Dear colleague,

Your time-of-flight pulse times electrons that move for part of the journey and sit in traps for the rest. The six problems below lead from the occupation of one trap to the mobility you read off, and then to a model oxide-semiconductor layer for thin-film transistors.

**Premises and conventions.** The layer has thickness $L$ and carries a voltage $V$, so the field is $V/L$, taken as uniform and unchanged by the injected charge. Electrons start free, in a thin sheet at one contact, and all reach the other. Speeds count as positive towards the collecting contact, and $q>0$ is the elementary charge. A free electron has mobility $\mu_0$; a trapped one stands still. Diffusion is left out.

The traps have site density $N_s$ and a single level at depth $E_t>0$ below the conduction-band edge $E_c$. Each holds at most one electron. Let $g$ be the number of states of an occupied trap divided by that of an empty one, and define $N_t=gN_s$, the trap density weighted by degeneracy. The band is nondegenerate, with effective density of states $N_c$, spin included. Nearly all traps are empty, and the field leaves the capture and release coefficients at their equilibrium values.

## Problem 1: How many electrons are trapped?

Find the ratio $r=n_t/n$ of trapped to free electrons in equilibrium at temperature $T$.

**Solution.** Write $z=e^{-(E_c-E_F)/kT}$, where $E_F$ is the Fermi level. The free density is $n=N_cz$. An empty trap has statistical weight 1 and an occupied one has weight $gz\,e^{E_t/kT}$, so the occupied fraction is

$$f=\frac{gz\,e^{E_t/kT}}{1+gz\,e^{E_t/kT}} .$$

For nearly empty traps the denominator tends to 1, and $n_t=N_sf$ gives

$$r=\frac{n_t}{n}=\frac{N_t}{N_c}\,e^{E_t/kT}.$$

The Fermi level has dropped out. The same ratio therefore holds in quasi-equilibrium, where free and trapped electrons share one quasi-Fermi level.

## Problem 2: How long is each stay?

A free electron is captured at the rate $cN_s$, with capture coefficient $c$. Find the mean free time $\tau_f$ before capture, the mean time $\tau_t$ in a trap, and their ratio.

**Solution.** The first is $\tau_f=1/(cN_s)$. In equilibrium, detailed balance equates capture and release:

$$c\,n\,N_s(1-f)=\frac{N_sf}{\tau_t}.$$

From Problem 1, $(1-f)/f=e^{-E_t/kT}/(gz)$. With $n=N_cz$ this yields

$$\frac1{\tau_t}=\frac{cN_c}{g}\,e^{-E_t/kT},\qquad \frac{\tau_t}{\tau_f}=\frac{gN_s}{N_c}\,e^{E_t/kT}=r .$$

The capture coefficient sets both times but cancels in their ratio.

## Problem 3: When does the drift become steady?

An electron is free at $t=0$. Find the probability $p(t)$ that it is free later, and its mean displacement before the far contact matters.

**Solution.** Capture removes free probability and release restores it:

$$\frac{dp}{dt}=-\frac{p}{\tau_f}+\frac{1-p}{\tau_t},\qquad p(0)=1 .$$

The solution is

$$p(t)=p_\infty+(1-p_\infty)e^{-t/\tau_r},\qquad p_\infty=\frac{\tau_f}{\tau_f+\tau_t},\qquad \frac1{\tau_r}=\frac1{\tau_f}+\frac1{\tau_t}.$$

The mean velocity is $\mu_0(V/L)\,p(t)$. Integrated over time, it gives

$$\langle x\rangle=\mu_0\frac VL\left[p_\infty t+(1-p_\infty)\tau_r\left(1-e^{-t/\tau_r}\right)\right].$$

For $t\gg\tau_r$ the velocity settles at $\mu_d V/L$, with the drift mobility

$$\mu_d=\mu_0\,\frac{\tau_f}{\tau_f+\tau_t}=\frac{\mu_0}{1+(N_t/N_c)\,e^{E_t/kT}} .$$

## Problem 4: What does the transit time measure?

Let $t_T$ be the mean arrival time at the far contact. Relate it to $\mu_d$, find the spread of arrival times, and show how the current trace gives $t_T$.

**Solution.** To cross the layer, an electron must be free for a total time

$$t_0=\frac{L}{\mu_0V/L}=\frac{L^2}{\mu_0V}.$$

During this free time, captures occur independently at the rate $1/\tau_f$. Their number is therefore Poisson distributed with mean $M=t_0/\tau_f$. Each stay in a trap is exponentially distributed with mean $\tau_t$. Hence

$$t_T=t_0+M\tau_t=t_0\left(1+\frac{\tau_t}{\tau_f}\right)=\frac{L^2}{\mu_dV},$$

which is the working formula

$$\boxed{\mu_d=\frac{L^2}{V\,t_T}}$$

For the spread, the random length of the stays contributes $M\tau_t^2$ to the variance, and the random number of stays contributes another $M\tau_t^2$. The standard deviation $\sigma$ thus obeys

$$\frac{\sigma}{t_T}=\frac{\sqrt{2M}\,\tau_t}{t_T}=\sqrt{\frac2M}\;\frac{r}{1+r}.$$

Many captures per crossing make the arrival sharp.

As for the trace, an electron moving at speed $v$ between parallel contacts induces the current $qv/L$ (the Shockley–Ramo theorem). Once the drift is steady, and while practically none of the $N$ injected electrons has arrived, the current has the plateau $I_p=qN\mu_dV/L^2$. The whole pulse carries the charge $Q=qN$, so $t_T=Q/I_p$.

## Problem 5: Can two temperatures identify the trap?

You measure $t_T$ at $T_1$ and $T_2$ in the same layer at the same voltage. Find $E_t$ and $N_t$, taking both, and $\mu_0$, as independent of temperature.

**Solution.** Each reading gives $r_i=t_{T,i}/t_0-1$. Problem 1 then reads

$$\ln(r_iN_{c,i})=\ln N_t+\frac{E_t}{kT_i}.$$

One temperature fixes the combination $N_te^{E_t/kT}$ and leaves its two factors undetermined. Subtracting the two equations separates them:

$$E_t=\frac{k\,\ln\!\left[r_1N_{c,1}/(r_2N_{c,2})\right]}{1/T_1-1/T_2},\qquad N_t=r_1N_{c,1}\,e^{-E_t/kT_1}.$$

For a parabolic band with a fixed effective mass, $N_{c,2}=N_{c,1}(T_2/T_1)^{3/2}$.

## Problem 6: Electrons in an oxide-semiconductor layer

A model layer is 2000 nm thick, carries 1 V and is held at 300 K. Its material parameters are all assumed:

| Assumed parameter | Value |
|---|---|
| Free mobility $\mu_0$ | 10 cm²/(V s) |
| Density of states $N_c$ at 300 K | 5 × 10¹⁸ cm⁻³ |
| Trap site density $N_s$ | 5 × 10¹⁷ cm⁻³ |
| Degeneracy ratio $g$ | 2 |
| Trap depth $E_t$ | 0.15 eV |
| Capture coefficient $c$ | 10⁻⁷ cm³/s |

(a) Predict the drift mobility, the transit time and its spread.

(b) A second layer has the same $L$, $V$, $\mu_0$ and $N_c$, but an unknown trap level. Made-up readings give $t_T$ as 4 × 10⁻⁷ s at 300 K and 1.3 × 10⁻⁷ s at 350 K. Identify the trap, under the premises of Problem 5 and with a parabolic band of fixed effective mass.

**Solution (a).** The weighted trap density is $N_t=gN_s=$ 1.00 × 10¹⁸ cm⁻³. The ratio of trapped to free electrons is $r=$ 66.2, so

$\mu_d=\mu_0/(1+r)=$ 0.149 cm²/(V s).

Without traps the crossing would take $t_0=$ 4.00 × 10⁻⁹ s. With them it takes

$t_T=L^2/(\mu_dV)=$ 2.69 × 10⁻⁷ s.

The two stay times are $\tau_f=$ 2.00 × 10⁻¹¹ s and $\tau_t=$ 1.32 × 10⁻⁹ s. They give the same mobility through $\mu_0\tau_f/(\tau_f+\tau_t)$. The relaxation time $\tau_r=$ 1.97 × 10⁻¹¹ s is less than a thousandth of $t_T$, so the drift becomes steady early in the transit. An electron is captured on average $M=$ 200 times on its way, and the relative spread is $\sigma/t_T=$ 0.099.

The plot below shows the drift mobility against trap depth for three trap site densities, at 300 K and with $\mu_0$, $N_c$ and $g$ as in the table. While $r$ is small, $\mu_d$ stays close to $\mu_0$; once $r\gg1$, it falls exponentially with depth and in inverse proportion to $N_s$. The vertical line marks the trap depth used in (a).

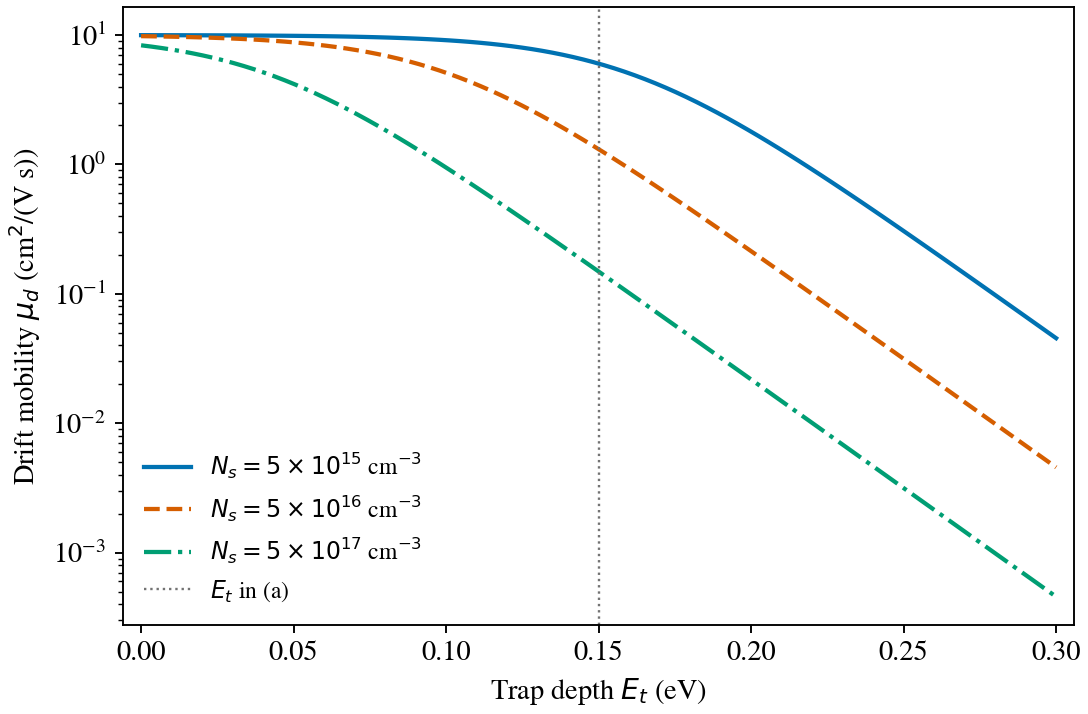

**Solution (b).** The readings give $r_1=$ 99.0 and $r_2=$ 31.5. At the higher temperature the density of states is $N_{c,2}=$ 6.30 × 10¹⁸ cm⁻³. The formulas of Problem 5 yield

$E_t=$ 0.165 eV and $N_t=$ 8.25 × 10¹⁷ cm⁻³.

This density is the weighted one. If the second layer's traps have the same assumed $g$, their site density is $N_s=N_t/g=$ 4.12 × 10¹⁷ cm⁻³.